# Stability window of a steady-state microbucket

**Lecturer:** An electron storage ring with one laser modulator has a stable microbucket centre if electrons that start near a zero crossing of the laser modulation stay near it turn after turn. With energy chirp $h$ at the crossing and ring dispersion $R_{56}$, the linear motion is bounded exactly when

$$0 < hR_{56} < 4 .$$

**Student:** Before I argue, what are you assuming?

**Lecturer:** Five premises, with the sign conventions included.

1. The coordinate $z$ is the longitudinal position relative to a reference electron, positive ahead of it. The coordinate $\delta=(E-E_0)/E_0$ is the relative energy deviation.
2. The modulator is thin: it changes $\delta$ and leaves $z$ alone. The reference electron meets the same zero crossing of the laser modulation on every turn.
3. The ring, from the modulator exit back to its entrance, keeps $\delta$ and changes $z$ to $z+R_{56}\delta$. This fixes the sign of $R_{56}$.
4. Radiation, forces between electrons and coupling to transverse motion are left out.
5. The real numbers $h$ and $R_{56}$ are the same on every turn, and they are not both zero. If both vanished, the map would be the identity and nothing would move.

"Bounded" means that for every starting point $(z_0,\delta_0)$ both $|z_n|$ and $|\delta_n|$ stay below finite limits for all turns $n\ge 0$.

**Student:** A laser gives a sinusoidal kick. Where does a linear chirp come from?

**Lecturer:** From the slope at the crossing. Let the modulator change the energy by $-A\sin kz$, with amplitude $A>0$ and $k=2\pi/\lambda$ for laser wavelength $\lambda$. Then

$$\delta\to\delta-\frac{A}{E_0}\sin kz .$$

To first order in $kz$ we have $\sin kz= kz$, so the kick becomes

$$\delta\to\delta-hz,\qquad h=\frac{kA}{E_0}=\frac{2\pi A}{\lambda E_0}.$$

The theorem concerns this linear map.

## One turn as a matrix

**Lecturer:** Start just before the modulator. The kick acts first and the ring second:

$$\delta_{n+1}=\delta_n-hz_n,\qquad z_{n+1}=z_n+R_{56}\,\delta_{n+1}.$$

Note that the ring uses the new energy deviation. Inserting the first equation into the second gives

$$\begin{pmatrix}z_{n+1}\\ \delta_{n+1}\end{pmatrix}=M\begin{pmatrix}z_n\\ \delta_n\end{pmatrix},\qquad
M=\begin{pmatrix}1-K & R_{56}\\ -h & 1\end{pmatrix},\qquad K=hR_{56}.$$

The determinant is $(1-K)+hR_{56}=1$, and the trace is $2-K$.

**Student:** You chose to look just before the modulator. If I look just after it, I get a different matrix. Why should my stability window agree with yours?

**Lecturer:** Call the kick matrix $T$ and the ring matrix $D$, so that $M=DT$. Your matrix is

$$\tilde M=TD=T(DT)T^{-1}=TMT^{-1}.$$

Hence $\tilde M^n=TM^nT^{-1}$. The matrices $T$ and $T^{-1}$ are fixed and finite, so the powers of $\tilde M$ are bounded if and only if those of $M$ are.

## Inside the window, motion is bounded

**Student:** I expect you to say "the trace is smaller than two in magnitude" and stop. I would like to see what actually holds the electron in.

**Lecturer:** A conserved quadratic form does. For $0<K<4$ neither $h$ nor $R_{56}$ is zero, and we may define

$$W(z,\delta)=z^2-R_{56}z\delta+\frac{R_{56}}{h}\delta^2 .$$

Write $z',\delta'$ for the values one turn later. The ring step says $z'-R_{56}\delta'=z$, so

$$W(z',\delta')=z'(z'-R_{56}\delta')+\frac{R_{56}}{h}\delta'^2=z'z+\frac{R_{56}}{h}\delta'^2 .$$

Insert $z'=z+R_{56}\delta'$ and collect the terms with $\delta'$:

$$W(z',\delta')=z^2+\frac{R_{56}}{h}\,\delta'(hz+\delta').$$

The kick step says $hz+\delta'=\delta$. Therefore

$$W(z',\delta')=z^2+\frac{R_{56}}{h}\,\delta'\delta
=z^2+\frac{R_{56}}{h}\,\delta(\delta-hz)=W(z,\delta).$$

**Student:** Conservation alone does not confine anything. A hyperbola is also a curve on which a quadratic form is constant.

**Lecturer:** Right, so we need the form to be positive. Complete the square in two ways:

$$W=\left(1-\frac K4\right)z^2+\frac{R_{56}}{h}\left(\delta-\frac{hz}{2}\right)^2,$$

$$W=\left(z-\frac{R_{56}\delta}{2}\right)^2+\frac{R_{56}}{h}\left(1-\frac K4\right)\delta^2 .$$

Since $K=hR_{56}>0$, the two factors have the same sign and $R_{56}/h>0$. Since $K<4$, the factor $1-K/4$ is positive. Every term is then nonnegative, and dropping one square in each line leaves

$$z_n^2\le\frac{W}{1-K/4},\qquad \delta_n^2\le\frac{h}{R_{56}}\,\frac{W}{1-K/4}.$$

The value of $W$ is set by the starting point and does not change. Both coordinates are bounded for all turns, which proves that the window is sufficient.

## Outside the window, some motion grows

**Student:** That shows your proof works inside. Perhaps a cleverer proof would work outside as well.

**Lecturer:** It cannot, because outside there are starting points that run away. The eigenvalues $\Lambda$ of $M$ obey

$$\Lambda^2-(2-K)\Lambda+1=0,$$

whose discriminant is

$$(2-K)^2-4=K(K-4).$$

For $K<0$ or $K>4$ the discriminant is positive, so there are two different real eigenvalues. Their product is the determinant, 1. If both had modulus 1, they would both be $1$ or both be $-1$, which contradicts their being different. So one of them has $|\Lambda|>1$. An electron started on its eigenvector is multiplied by $\Lambda$ each turn, and its distance from the origin grows as $|\Lambda|^n$.

The two curves run together at modulus 1 between $K=0$ and $K=4$ and split apart on either side. They show the moduli of the two eigenvalues of $M$ against $K$, the only parameter on which they depend. Outside the window the upper curve is the growth factor per turn, and it rises steeply from each border.

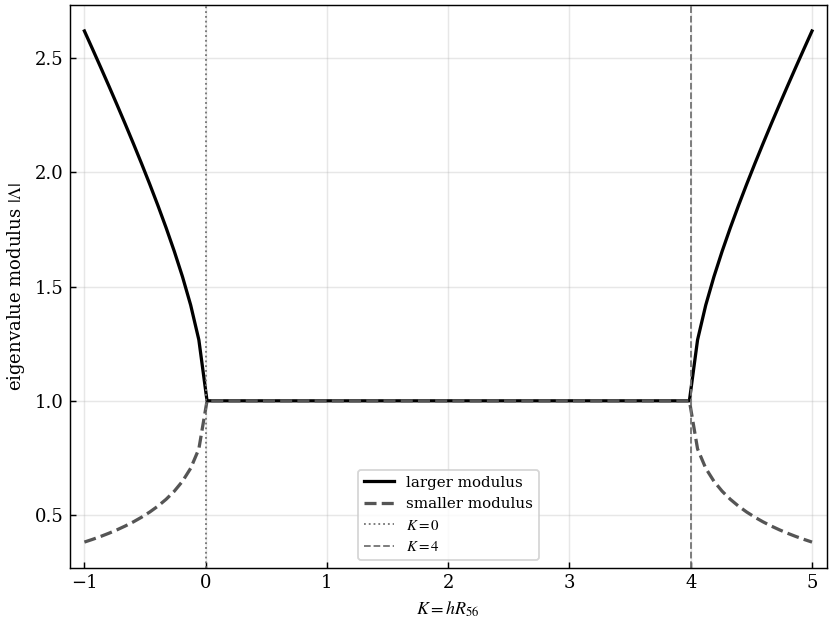

**Student:** And the borders? Equal eigenvalues of modulus 1 sound harmless.

**Lecturer:** They would be harmless if $M$ were plus or minus the identity $I$. It is not. At $K=4$ set

$$N=M+I=\begin{pmatrix}-2&R_{56}\\-h&2\end{pmatrix},\qquad N^2=(4-hR_{56})\,I=0 .$$

Then $M=-(I-N)$. In the binomial expansion all powers of $N$ from the second on vanish, so

$$M^n=(-1)^n(I-nN).$$

Since $N\ne0$, some starting points move away linearly in $n$.

At $K=0$ set instead

$$P=M-I=\begin{pmatrix}0&R_{56}\\-h&0\end{pmatrix},\qquad P^2=-hR_{56}\,I=0,$$

which gives $M^n=I+nP$. By the fifth premise $P\neq0$, and again some starting points grow linearly. Both borders are excluded, and the result is complete:

$$\boxed{\text{all motion is bounded}\iff 0<hR_{56}<4 .}$$

## Why a restoring kick can be too strong

**Student:** The lower limit I accept: the kick must push the right way. The upper limit bothers me. How can more restoring force throw the electron out?

**Lecturer:** Because the force acts once per turn. Subtract two successive ring steps:

$$(z_{n+1}-z_n)-(z_n-z_{n-1})=R_{56}(\delta_{n+1}-\delta_n)=-Kz_n .$$

So the positions obey

$$z_{n+1}+z_{n-1}=(2-K)z_n .$$

Try a motion that changes side every turn, $z_n=(-1)^n\rho^n a$ with $\rho>0$ and $a\ne0$. Inserting it gives

$$K=2+\rho+\frac1\rho=4+\left(\sqrt\rho-\frac1{\sqrt\rho}\right)^2 .$$

At $K=4$ this requires $\rho=1$: the electron lands on the opposite side at the same distance. For $K>4$ there is a solution with $\rho>1$: it overshoots to a larger distance each time.

**Student:** Then inside the window it should oscillate. At what rate?

**Lecturer:** For $0<K<4$ define the phase advance per turn $\mu$, with $0<\mu<\pi$, by

$$\cos\mu=1-\frac K2,\qquad\text{equivalently}\qquad K=4\sin^2\frac\mu2 .$$

For an electron that starts with $\delta_0=0$, the positions are

$$z_n=z_0\,\frac{\cos\left[(n+\tfrac12)\mu\right]}{\cos(\mu/2)} .$$

To check this, note first that $n=0$ gives $z_0$. For $n=1$ the identity $\cos 3x=4\cos^3x-3\cos x$ gives a ratio of $4\cos^2(\mu/2)-3=2\cos\mu-1=1-K$, which agrees with the matrix. For later turns, $\cos(x+\mu)+\cos(x-\mu)=2\cos\mu\cos x$ reproduces the recurrence, because $2\cos\mu=2-K$. One oscillation takes $2\pi/\mu$ turns.

**Student:** Does the size agree with your conserved form?

**Lecturer:** Yes. With $\delta_0=0$ we have $W=z_0^2$, so the earlier limit is $|z_n|\le |z_0|/\sqrt{1-K/4}$. Since $1-K/4=\cos^2(\mu/2)$, this is the amplitude in the formula.

## The sign of the ring dispersion

**Student:** Suppose my ring has negative $R_{56}$. With your positive $h$, the product is negative. Have I lost the microbucket?

**Lecturer:** You have lost it at this crossing. Put $z=\lambda/2+\zeta$ and use

$$\sin kz=\sin(\pi+k\zeta)=-\sin k\zeta .$$

An electron at $\zeta=0$ with $\delta=0$ also receives no kick and returns to the same place. Around it the linear kick is $\delta\to\delta+h\zeta$, so the chirp there is $-h$. The condition at this second crossing is $0<-hR_{56}<4$. Your microbucket centre has moved by half a laser wavelength, and the strength limit has become $|hR_{56}|<4$.

## A CO₂-laser modulator

**Student:** Put numbers in, and show me one case on each side of the limit.

**Lecturer:** Take a model ring at $E_0=$ 250 MeV with a laser wavelength of 10.6 µm. I assume a modulation amplitude $A=$ 50 keV. The chirp is

$$h=\frac{2\pi A}{\lambda E_0},$$

which comes to 119 m⁻¹. The window for the ring dispersion is therefore

$$0<R_{56}<\frac4h=\frac{2\lambda E_0}{\pi A},$$

with an upper limit of 33.7 mm.

For the first case I assume $R_{56}=$ 10 mm, and for the second $R_{56}=$ 40 mm:

| Quantity | First case | Second case |
|---|---|---|
| $K=hR_{56}$ | 1.19 | 4.74 |
| Trace $2-K$ | 0.814 | −2.74 |
| Linear motion | bounded | unbounded |

In the first case $\mu=$ 1.15 rad, so one oscillation takes 5.46 turns. Let an electron start with $\delta_0=0$ at an assumed offset $z_0=$ 100 nm. After three turns it is at −75.2 nm, and its distance from the crossing never exceeds 119 nm in the linear map.

**Student:** Is that offset small enough for your straight line through the sine?

**Lecturer:** We can bound the error of each kick. For $u\ge0$, integrating $1-\cos u\le u^2/2$ from zero gives $u-\sin u\le u^3/6$. Relative to the linear kick the error is at most $(kz)^2/6$, and the same holds for negative $z$ by symmetry. Along this linear orbit that is at most 0.083 %.

**Student:** And the second case?

**Lecturer:** Its growing eigenvector has

$$\Lambda=\frac{2-K-\sqrt{K(K-4)}}2,$$

which equals −2.31. In the linear map, an electron on that eigenvector changes side every turn and has its displacement multiplied in magnitude by 2.31. The chirp is the same in both cases; the larger ring dispersion has carried $hR_{56}$ past 4.